## Sheet and contact resistance of a polysilicon gate finger

**Data.** An unsilicided doped polysilicon gate finger runs $W=$ 10 µm between contacts at its two ends; its gate length is $L=$ 0.5 µm. Source, drain and body are at ac ground. The series impedance $Z=\mathrm{Re}\,Z-jX$ at 1 GHz is given below, with time dependence $e^{j\omega t}$. The values are made for this exercise and rounded as data are; their standard errors are independent.

| Drive | Quantity | Value (Ω) | Standard error (Ω) |
|---|---|---|---|
| One end, other end open | $r_1=\mathrm{Re}\,Z_1$ | 858 | 8 |
| Both ends, same voltage | $r_2=\mathrm{Re}\,Z_2$ | 231 | 3 |
| One end, other end open | $X_1=-\mathrm{Im}\,Z_1$ | 6390 | 60 |

**Problem.** Infer the finger's end-to-end resistance $R$, the resistance $R_c$ of each contact, the gate capacitance $C$ and the sheet resistance $R_\square$, with their standard errors.

**Model.** $R$ and the lossless capacitance $C$ are spread uniformly along the finger, inductance is omitted, and the two contacts are equal. With $s=x/W$ and $u^2=j\omega RC$, the voltage and the current along the finger obey

$$\frac{d^2V}{ds^2}=u^2V,\qquad I=-\frac1R\frac{dV}{ds}.$$

For drive at $s=0$, the open end requires $I(1)=0$, so $V\propto\cosh[u(1-s)]$. Adding the contact to $V(0)/I(0)$ gives

$$Z_1=R_c+\frac{R\coth u}{u}=R_c+\frac{R}{3}+\frac{1}{j\omega C}+O(\omega).$$

For drive at both ends, symmetry makes the current vanish at the midpoint. Each half is then a finger with $R/2$ and $C/2$, driven from one end through its own $R_c$. The two halves are in parallel:

$$Z_2=\frac{R_c}{2}+\frac{R\coth(u/2)}{2u}=\frac{R_c}{2}+\frac{R}{12}+\frac{1}{j\omega C}+O(\omega).$$

The finger itself thus contributes $R/3$ or $R/12$ as $\omega RC\to0$.

**Inversion.** The low-frequency real parts are $r_1=R_c+R/3$ and $r_2=R_c/2+R/12$. Eliminating first $R_c$, then $R$, gives

$$R=6r_1-12r_2,\qquad R_c=4r_2-r_1,$$

and the reactance gives $C=1/(\omega X_1)$.

**Errors.** These expressions for $R$ and $R_c$ are linear in the data, so independent errors $\sigma_1,\sigma_2$ carry through as

$$\sigma_R^2=36\sigma_1^2+144\sigma_2^2,\qquad \sigma_{R_c}^2=\sigma_1^2+16\sigma_2^2,$$

$$\mathrm{cov}(R,R_c)=-6\sigma_1^2-48\sigma_2^2.$$

To first order, $\sigma_C/C=\sigma_X/X_1$. With $W$ and $L$ taken as error-free, $R_\square=RL/W$ has the standard error $\sigma_RL/W$.

**Result.**

| Parameter | Value | Standard error |
|---|---|---|
| $R$ (Ω) | 2376 | 60 |
| $R_c$ (Ω) | 66 | 14 |
| $C$ (fF) | 24.9 | 0.23 |
| $R_\square$ (Ω per square) | 119 | 3.0 |

The correlation coefficient of $R$ and $R_c$ is −0.94: an error that raises one tends to lower the other.

The contact resistance $R_c$ is plotted against $R$ as the low-frequency relations give it, with $r_1=$ 858 Ω and $r_2=$ 231 Ω each shifted up and down by its standard error, 8 Ω and 3 Ω. Both pairs of lines fall with $R$, and their slopes differ only by a factor of 2. The region they enclose around the inferred values is therefore elongated and slopes downward, which is the negative correlation.

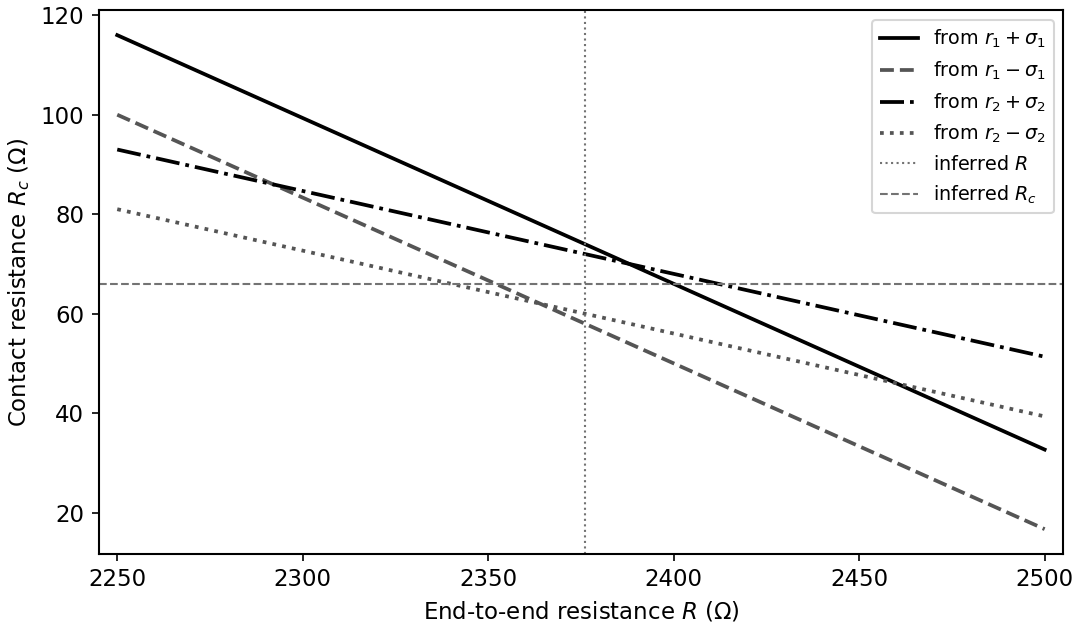

**Check of the low-frequency step.** Here $\omega RC=$ 0.372. With the inferred parameters, the full hyperbolic expressions give $r_1=$ 857 Ω, $r_2=$ 231 Ω and $X_1=$ 6410 Ω, each within one standard error of its datum. Passing the differences, datum minus model, through the linear inversion shifts $R$ by 4.0 Ω, which is less than $\sigma_R$.